Appendix. Coriolis resonance of x,y type between an A₁ and an E fundamental

A.1 Premises and conventions

Consider a molecule with a C₃ᵥ equilibrium structure in a nondegenerate electronic state, without external fields or spin interactions. The molecule-fixed axes x, y, z are right-handed Eckart axes, with z along the threefold axis and xz a mirror plane. Energies are expressed as wavenumbers and angular momenta in units of ħ. The derivation rests on five premises.

(i) Three harmonic normal coordinates are kept: Q_s of species A₁, with wavenumber ω_s, and a pair Q₁, Q₂ of species E, with wavenumber ω_t. The pair transforms as (x, y). The conjugate momenta are P_s, P₁, P₂.

(ii) The inertia tensor is held at its equilibrium value. The rotational constant is A about z and B about x and y.

(iii) Terms quadratic in the vibrational angular momentum, which contain no rotational operator, are omitted. The band origins are then ω_s and ω_t, and their difference is written Δ = ω_s − ω_t.

(iv) Terms that change the total number of vibrational quanta are omitted, except in Section A.7, where their effect on the rotational constant is calculated.

(v) The dipole moment is linear in the normal coordinates.

The rotational basis functions |J, k⟩ are the complex conjugates of the Wigner rotation matrix elements D^J_Mk, multiplied by [(2J + 1)/8π²]^(1/2), with Condon–Shortley phases. Here k is the signed projection of the total angular momentum on z. The space-fixed projection M does not affect the energy and is suppressed. The molecule-fixed components obey [J_x, J_y] = −iJ_z, so that, with J_± = J_x ± iJ_y, it is J₋ that raises k:

J_∓ |J, k⟩ = F_± |J, k ± 1⟩,
F_± = [J(J + 1) − k(k ± 1)]^(1/2) = [(J ∓ k)(J ± k + 1)]^(1/2).   (A1)

Upper signs go together throughout, as do lower signs.

A.2 The Hamiltonian and its symmetry

Let e_ir be the mass-weighted displacement vector of atom i in the normalised mode r. The vibrational angular momentum L and the Coriolis constants are defined by

L_α = (1/ħ) Σ_rr′ ζ^α_rr′ Q_r P_r′,   ζ^α_rr′ = Σ_i (e_ir × e_ir′)_α,   (A2)

so that ζ^α_rr′ changes sign when r and r′ are exchanged. The molecular frame carries the angular momentum J − L. By premise (ii) its rotational energy is

B[(J_x − L_x)² + (J_y − L_y)²] + A(J_z − L_z)².

The components of J act on the Euler angles and those of L on the normal coordinates, so the two sets commute. Expanding the squares, applying premise (iii) and measuring energy from the zero-point level gives H = H₀ + H_C, with

H₀ = ω_s n_s + ω_t(n₁ + n₂) + BJ² + (A − B)J_z² − 2AJ_zL_z,   (A3)

H_C = −2B(L_xJ_x + L_yJ_y) = −B(L₊J₋ + L₋J₊).   (A4)

The n_r are number operators and L_± = L_x ± iL_y. The operator H_C is the x,y-type Coriolis interaction.

Because the constants in (A2) are antisymmetric, L is built from three bilinear forms:

G₁ = (Q_sP₁ − Q₁P_s)/ħ,   G₂ = (Q_sP₂ − Q₂P_s)/ħ,   G_z = (Q₁P₂ − Q₂P₁)/ħ.

Under the threefold rotation G_z and L_z are invariant, while (G₁, G₂) and (L_x, L_y) both turn as (x, y). Hence L_z is a multiple of G_z, and (L_x, L_y) is obtained from (G₁, G₂) by a matrix that commutes with a rotation through 2π/3. Such a matrix is a linear combination of the unit matrix and the quarter turn. Under reflection in the xz plane G₁ is even and G₂ is odd, whereas the axial vector L has L_x odd and L_y even. This excludes the unit matrix and leaves

L_x = −ζG₂,   L_y = ζG₁,   L_z = ζ_t G_z,   (A5)

where ζ = ζ^y_s1 = −ζ^x_s2 and ζ_t = ζ^z₁₂. A single constant ζ therefore describes the coupling between the two modes.

A.3 Vibrational operators

Introduce annihilation and creation operators by

Q_r = (ħ/4πcω_r)^(1/2) (a_r + a_r†),   P_r = i(πcħω_r)^(1/2) (a_r† − a_r),

where c is the speed of light. With ρ = (ω_t/ω_s)^(1/2), substitution gives, for r = 1, 2,

G_r = (i/2)[ρ(a_s + a_s†)(a_r† − a_r) − ρ⁻¹(a_r + a_r†)(a_s† − a_s)].

Operators of different modes commute. The products that transfer a quantum between the modes collect the factor ρ + ρ⁻¹, and those that create or destroy two quanta collect ρ − ρ⁻¹:

G_r = i[Ω(a_r†a_s − a_s†a_r) + Λ(a_s†a_r† − a_s a_r)],   (A6)

Ω = (ω_s + ω_t)/[2(ω_sω_t)^(1/2)],   Λ = (ω_t − ω_s)/[2(ω_sω_t)^(1/2)].   (A7)

The same calculation for two modes of equal wavenumber gives G_z = i(a₂†a₁ − a₁†a₂). In terms of the circular operators a_±† = (a₁† ± ia₂†)/√2 this becomes G_z = a₊†a₊ − a₋†a₋, whose eigenvalue is the vibrational angular momentum quantum number l. The phases of the fundamental states are fixed by

|s⟩ = a_s†|0⟩,   |t, ±1⟩ = a_±†|0⟩,   (A8)

where |0⟩ is the vibrational ground state. Thus |s⟩ has v_s = 1, and |t, ±1⟩ has v_t = 1 and l = ±1.

From (A5), L_± = ±iζ(G₁ ± iG₂). Inserting (A6) and using a₁† ± ia₂† = √2 a_±† and a₁ ± ia₂ = √2 a_∓ yields

L_± = ∓√2 ζ[Ω(a_±†a_s − a_s†a_∓) + Λ(a_s†a_±† − a_s a_∓)].   (A9)

Every term of L₊ raises l by one, either by creating a quantum with l = +1 or by destroying one with l = −1. In (A4) L₊ is paired with J₋, which raises k by one, and L₋J₊ lowers both numbers by one. The Hamiltonian therefore conserves J and the difference k − l.

A.4 The matrix element and the energy matrix

Premise (iv) removes the terms in Λ. Equation (A9) then gives L_±|s⟩ = ∓√2 ζΩ|t, ±1⟩. Combining this with (A1) and (A4) gives the coupling element

W_± = ⟨t, ±1; J, k ± 1| H_C |s; J, k⟩
  = ±√2 BζΩ [J(J + 1) − k(k ± 1)]^(1/2).   (A10)

It is abbreviated as W_± = ±wF_±, with w = √2 BζΩ. The opposite signs of the two elements belong to the phases (A8). Reversing the phase of |t, −1⟩ would make the signs equal and would also reverse the transition moment to that state, so one convention must serve for both energies and intensities.

From here on k denotes the projection in the A₁ state and k_t that in the E state. The conservation law groups the states into blocks with given J and k = k_t − l. A block consists of |s; J, k⟩, |t, +1; J, k + 1⟩ and |t, −1; J, k − 1⟩. By (A3) their unperturbed energies are

E_s = ω_s + BJ(J + 1) + (A − B)k²,
E_± = ω_t + BJ(J + 1) + (A − B)(k ± 1)² − 2Aζ_t(1 ± k).   (A11)

The term BJ(J + 1) cancels in the detunings, which are

d_± = E_s − E_± = Δ₀ ∓ 2gk,
Δ₀ = Δ − (A − B) + 2Aζ_t,   g = A(1 − ζ_t) − B.   (A12)

The two E states differ by two units of l, so H_C has no element between them. In the order given above, the matrix of H − E_s has the rows

(0, W₊, W₋),
(W₊, −d₊, 0),
(W₋, 0, −d₋).   (A13)

Expanding the determinant shows that its eigenvalues ε, the level energies measured from E_s, satisfy

ε(ε + d₊)(ε + d₋) − W₊²(ε + d₋) − W₋²(ε + d₊) = 0.   (A14)

Reversing k exchanges F₊ with F₋ and d₊ with d₋, so the blocks k and −k have the same energies. For |k| = J one E state would need |k_t| > J and is absent, and its element (A10) vanishes. For |k| = J + 1 the block holds a single E state, which is not shifted.

The detuning d₊ passes through zero at k = Δ₀/2g, and d₋ at the opposite value. For a block near the first of these crossings, omission of the distant state |t, −1⟩ leaves a two-state problem with the roots

ε = −d₊/2 ± (d₊²/4 + W₊²)^(1/2).

At d₊ = 0 its two levels are equal mixtures of A₁ and E character, separated by 2|W₊|. The position of the resonance is thus set by k, and its strength by both J and k.

A.5 The pair with k_t l = +1

For k = 0 and J ≥ 1 the two E states of the block have k_t = l = +1 and k_t = l = −1. They are degenerate, since d₊ = d₋ = Δ₀, and their coupling elements obey W₋ = −W₊. Define

|I⟩ = (|t, +1; J, 1⟩ − |t, −1; J, −1⟩)/√2,
|II⟩ = (|t, +1; J, 1⟩ + |t, −1; J, −1⟩)/√2.   (A15)

The element between |II⟩ and |s; J, 0⟩ is (W₊ + W₋)/√2 = 0. The state |II⟩ is therefore an eigenstate at its unperturbed energy, whatever the size of ζ. The element between |I⟩ and |s; J, 0⟩ is

V = (W₊ − W₋)/√2 = 2BζΩ[J(J + 1)]^(1/2).   (A16)

The matrix of the remaining two states has the diagonal elements 0 and −Δ₀ and the off-diagonal element V. For Δ₀ ≠ 0 its eigenvectors are

|A₁-like⟩ = cos θ |s; J, 0⟩ + sin θ |I⟩,
|E-like⟩ = −sin θ |s; J, 0⟩ + cos θ |I⟩.   (A17)

The element between these two vectors is V cos 2θ − (Δ₀/2) sin 2θ. Setting it to zero gives

tan 2θ = V/(Δ₀/2),   |θ| < π/4.   (A18)

The eigenvalues solve ε(ε + Δ₀) = V². The root that vanishes with V is the shift of the A₁ level,

ε₀ = sgn(Δ₀)(Δ₀²/4 + V²)^(1/2) − Δ₀/2.   (A19)

The trace is conserved, so the E-like level moves by −ε₀. The interaction thus pushes only one component of the k_t l = +1 pair, away from the A₁ level, and splits the pair by |ε₀|. For |V| ≪ |Δ₀|, expansion of the square root gives ε₀ = 4B²ζ²Ω²J(J + 1)/Δ₀. The splitting is then an l-type doubling proportional to J(J + 1).

A.6 Effective rotational constants off resonance

Suppose that |W_±| ≪ |d_±|. Second-order perturbation theory gives the shift of the A₁ level as

ε_s = W₊²/d₊ + W₋²/d₋.   (A20)

Write X = J(J + 1) − k², so that F_±² = X ∓ k. Over the common denominator d₊d₋ the numerator is w² times

(X − k)(Δ₀ + 2gk) + (X + k)(Δ₀ − 2gk) = 2Δ₀X − 4gk².

Since 2w² = 4B²ζ²Ω², it follows that

ε_s = 4B²ζ²Ω² (Δ₀X − 2gk²)/(Δ₀² − 4g²k²).   (A21)

Suppose further that the rotational parts of the detunings are small, |Δ₀ − Δ| ≪ |Δ| and |2gk| ≪ |Δ|. Both denominators in (A20) may then be replaced by Δ, and F₊² + F₋² = 2X gives

ε_s = β[J(J + 1) − k²],   β = 4B²ζ²Ω²/(ω_s − ω_t).   (A22)

In (A11) the constant B multiplies this same combination J(J + 1) − k², and A multiplies k². The interaction therefore changes B of the A₁ state by β and leaves A unchanged at this order. The effective B is raised if the A₁ fundamental lies above the E fundamental and lowered if it lies below.

For k ≠ 0 the two E states of a block are separated by |4gk| and are coupled in second order, through the A₁ state, by an element of magnitude |W₊W₋/Δ|. If this coupling is small compared with their separation, each is shifted by −W_±²/d_±. Substituting k = k_t − l in (A1) gives F_±² = J(J + 1) − k_t² + k_t l. Under the conditions of (A22) the shift is consequently

ε_t = −(β/2)[J(J + 1) − k_t² + k_t l].   (A23)

The constant B of the E state changes by −β/2, so the changes summed over the three vibrational states cancel. For k_t l = +1, expression (A23) equals −(β/2)J(J + 1). This is the mean of the two shifts found in Section A.5, which in the same limit are 0 and −βJ(J + 1).

A.7 The terms that create two quanta

Premise (iv) is lifted in this section, and the conditions of (A22) are kept. The terms in Λ connect the ground state |0; J, k⟩ to states with one quantum in each mode. By (A9) the elements are ±√2 BζΛF_±, and the energy gap, without its rotational part, is ω_s + ω_t. The ground level is shifted in second order by

−4B²ζ²Λ²X/(ω_s + ω_t).

Starting from |s⟩, the same terms lead to states with two quanta in mode s and one in mode t. The operator a_s† now supplies an extra factor √2, so the shift is twice as large. Adding (A22) and subtracting the ground-state shift gives the Coriolis contribution to the difference between the effective constants of the two states:

B_s − B₀ = 4B²ζ²[Ω²/Δ − Λ²/(ω_s + ω_t)]
  = 2B²ζ²(3ω_s² + ω_t²)/[ω_s(ω_s² − ω_t²)].   (A24)

The second form follows from (A7) and the identity (ω_s + ω_t)³ − (ω_s − ω_t)³ = 2ω_t(3ω_s² + ω_t²). Because Λ²/Ω² = Δ²/(ω_s + ω_t)², the result can also be written

B_s − B₀ = β[1 − Δ³/(ω_s + ω_t)³].   (A25)

The contribution to B_s − B₀ that premise (iv) omits is therefore smaller than β by the factor |Δ|³/(ω_s + ω_t)³.

A.8 Transition amplitudes

By premise (v) and symmetry, the parts of the dipole moment that change the vibrational state are

μ_z = μ_s(a_s + a_s†),   μ_x = μ_t(a₁ + a₁†),   μ_y = μ_t(a₂ + a₂†).

The real, signed transition moments are μ_s = (ħ/4πcω_s)^(1/2) ∂μ_z/∂Q_s and μ_t = (ħ/4πcω_t)^(1/2) ∂μ_x/∂Q₁. The spherical components of the dipole are μ_z for q = 0 and ∓(μ_x ± iμ_y)/√2 for q = ±1. With the phases (A8), their elements from |0⟩ are μ_s to |s⟩ and ∓μ_t to |t, ±1⟩.

A space-fixed component of the dipole is the sum over q of these components, each multiplied by the complex conjugate of a rotation matrix element of rank one. Take a transition from the ground level |0; J″, k⟩ to an upper level of angular momentum J. The integral over three rotation matrices equals [(2J″ + 1)/(2J + 1)]^(1/2) times two Clebsch–Gordan coefficients. One contains the space-fixed projections, and the other is

C_q = ⟨J″, k; 1, q | J, k + q⟩,

written C₀ and C_± below. The three values of q lead to the three states of block k, so their amplitudes interfere. The square of the first coefficient, summed over the space-fixed projections and the three polarisations, is 2J + 1. For an upper eigenvector with components (u_s, u₊, u₋) the line strength is therefore

S = (2J″ + 1)T²,   T = u_s μ_s C₀ − u₊ μ_t C₊ + u₋ μ_t C₋.   (A26)

The eigenvectors of (A13) form an orthogonal matrix. The sum of S over the upper levels of a block, for a fixed lower level, is thus independent of ζ: the interaction transfers strength between lines that share J″, k and J.

The Clebsch–Gordan coefficients for the R branch (J″ = J − 1), with N = J(2J − 1), are

C₀ = [(J − k)(J + k)/N]^(1/2),   C_± = [(J ± k)(J ± k + 1)/2N]^(1/2).

For the P branch (J″ = J + 1), with N = (J + 1)(2J + 3), they are

C₀ = −[(J + 1 − k)(J + 1 + k)/N]^(1/2),   C_± = [(J ∓ k)(J ∓ k + 1)/2N]^(1/2).

For the Q branch (J″ = J) they are

C₀ = k/[J(J + 1)]^(1/2),   C_± = ∓F_±/[2J(J + 1)]^(1/2).

Define the running number m = J″ + 1 in the R branch and m = −J″ in the P branch. Multiplying the coefficients by the factorised form of F_± in (A1) gives two identities that hold in both of these branches:

F_±C_± = (m + 1 ± k)C₀/√2,   F_±C₀ = √2 (m ∓ k)C_±.   (A27)

A.9 The intensity asymmetry

To first order in the coupling, the A₁-like level has u_s = 1 and u_± = W_±/d_± = ±wF_±/d_±. The signs of W_± combine with those in (A26) to give

T = μ_sC₀ − wμ_t(F₊C₊/d₊ + F₋C₋/d₋).

Let T⁰ and S⁰ denote the amplitude and strength at ζ = 0, so that S/S⁰ = (T/T⁰)². The first identity (A27), together with (A12), gives for the P and R lines of the A₁ band

T/T⁰ = 1 − 2BζΩ(μ_t/μ_s)[(m + 1)Δ₀ + 2gk²]/(Δ₀² − 4g²k²).   (A28)

Under the conditions of (A22) this reduces to

T/T⁰ = 1 − 2BζΩ(μ_t/μ_s)(m + 1)/Δ.   (A29)

An E-like level with k ≠ 0 has, under the conditions of (A23), u_± = 1 and u_s = −W_±/d_±. Its amplitude is T = ∓(μ_tC_± + wμ_sF_±C₀/d_±). The second identity (A27) gives for the P and R lines of the E band

T/T⁰ = 1 + 2BζΩ(μ_s/μ_t)(m ∓ k)/d_±,   (A30)

where d_± may again be replaced by Δ.

The factors m + 1 and m ∓ k are positive in the R branch. In the P branch they are negative, or zero if the upper level is unmixed. As long as the corrections in (A29) and (A30) are smaller than one in magnitude, a positive value of ζμ_sμ_t/Δ therefore weakens the R branch and strengthens the P branch of the A₁ band, and does the opposite in the E band. The sign of Δ states which band lies higher, so the two cases combine into one rule. If ζμ_sμ_t > 0, the R branch of the lower band and the P branch of the upper band gain strength, and the two outer branches lose it. If ζμ_sμ_t < 0, the outer branches gain.

Reversing the sign of Q_s reverses both ζ and μ_s. Reversing the signs of Q₁ and Q₂ together reverses both ζ and μ_t. The product ζμ_sμ_t is unchanged by either choice. Its sign is fixed by the intensities, whereas the energies (A14) contain ζ through its square and do not depend on it.

For k = 0 the strengths follow without expansion in ζ. By (A26), the states |I⟩ and |II⟩ have the amplitudes −μ_t(C₊ + C₋)/√2 and −μ_t(C₊ − C₋)/√2. In the Q branch C₀ = 0 and C₊ = −C₋ = −1/√2, so this branch reaches only the unshifted state |II⟩, with S = (2J + 1)μ_t². In the P and R branches C₊ = C₋, so these reach only the two mixed states (A17).

After multiplication by (2J″ + 1)^(1/2), the amplitudes of |s; J, 0⟩ and |I⟩ are √J μ_s and −√(J + 1) μ_t in the R branch, and −√(J + 1) μ_s and −√J μ_t in the P branch. Forming the combinations (A17) gives, in terms of the upper-state J,

S(A₁, R) = [√J μ_s cos θ − √(J + 1) μ_t sin θ]²,
S(A₁, P) = [√(J + 1) μ_s cos θ + √J μ_t sin θ]²,
S(E, R) = [√J μ_s sin θ + √(J + 1) μ_t cos θ]²,
S(E, P) = [√(J + 1) μ_s sin θ − √J μ_t cos θ]².   (A31)

The cross terms are proportional to μ_sμ_t sin 2θ, which by (A16) and (A18) has the sign of ζμ_sμ_t/Δ₀.

With r = μ_t/μ_s, the strength S(E, R) vanishes when tan θ = −r[(J + 1)/J]^(1/2). This requires rθ < 0 and r²(J + 1) < J. Inserting this tangent in (A18) through the double-angle formula gives −r/[J − r²(J + 1)] = 2BζΩ/Δ₀. With J treated as continuous, the zero lies at

J* = [r² − rΔ₀/(2BζΩ)]/(1 − r²).   (A32)

A.10 Numerical illustration: a model of the ν₃/ν₆ pair of CH₃F

Take a model molecule of the CH₃F type, with ν₃ as the A₁ mode s and ν₆ as the E mode t. All its parameters are assumed round values: ω_s = 1050 cm⁻¹, ω_t = 1180 cm⁻¹, A = 5.0 cm⁻¹, B = 0.85 cm⁻¹, ζ = 0.3, ζ_t = 0.25 and r = μ_t/μ_s = 0.1. The product ζμ_sμ_t is thus taken to be positive. The results below belong to this model and are not data on the real molecule.

Equations (A7) and (A10) give Ω = 1.0017 and w = 0.361 cm⁻¹. The band origins differ by Δ = −130 cm⁻¹, and (A12) gives Δ₀ = -131.65 cm⁻¹ and g = 2.90 cm⁻¹. The unperturbed levels cross at |k| = 22.7, so the block k = 0 is far from the crossing.

By (A22), B of the ν₃ state changes by β = −0.00201 cm⁻¹. By (A23), B of the ν₆ state rises by 0.00100 cm⁻¹. The two-quantum terms in (A25) alter B_s − B₀ by the fraction 2.0 × 10⁻⁴ of β.

The table lists, for k = 0, the coupling (A16), the shift (A19) of the ν₃ level, its off-resonance form (A22), and the ratios S/S⁰ from (A31). The columns are labelled by the upper-state J.

Quantity | J = 10 | J = 20 | J = 30
V (cm⁻¹) | 5.36 | 10.47 | 15.58
ε₀ (cm⁻¹) | -0.218 | -0.827 | -1.819
βJ(J + 1) (cm⁻¹) | -0.221 | -0.843 | -1.867
S/S⁰, ν₃, R branch | 1.007 | 1.010 | 1.010
S/S⁰, ν₃, P branch | 0.991 | 0.979 | 0.964
S/S⁰, ν₆, R branch | 0.375 | 0.052 | 0.022
S/S⁰, ν₆, P branch | 2.031 | 3.255 | 4.717

The ν₃ level moves down, one component of the k_t l = +1 pair of ν₆ moves up by the same amount, and the other component stays in place. The doubling is therefore 0.827 cm⁻¹ at J = 20. At J = 30 the off-resonance form overestimates the magnitude of the shift by 2.7 per cent.

The R branch of ν₃ and the P branch of ν₆ gain strength, as the rule of Section A.9 requires for ζμ_sμ_t > 0. The relative changes are larger in the weaker band, whose correction contains μ_s/μ_t in place of μ_t/μ_s. At J = 20 the mixing fraction sin²θ is 0.62 per cent, yet the ν₆ P line is stronger than its unperturbed value by a factor of 3.26. Equation (A32) places the zero of the k = 0 R branch of ν₆ at J* = 26.0, beyond which the lines return with an amplitude of opposite sign.

The upper-state J is varied continuously in the plot of the four ratios S/S⁰ from (A31), with k = 0, ζ = 0.3, r = 0.1 and Δ₀ = -131.65 cm⁻¹ held fixed. Both branches of ν₃ stay close to one. The P branch of ν₆ gains steadily, while its R branch falls to zero at J* and then begins to recover.

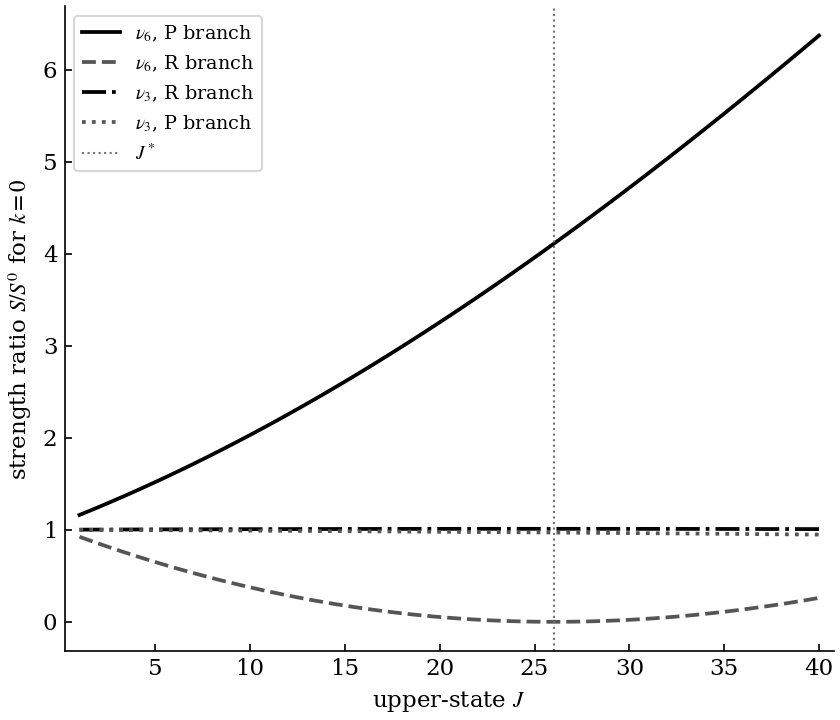

Reversing the sign of ζμ_sμ_t leaves every energy unchanged and reverses the asymmetry. At J = 20 the ratios S/S⁰ for ν₆ then become 3.118 in the R branch and 0.036 in the P branch.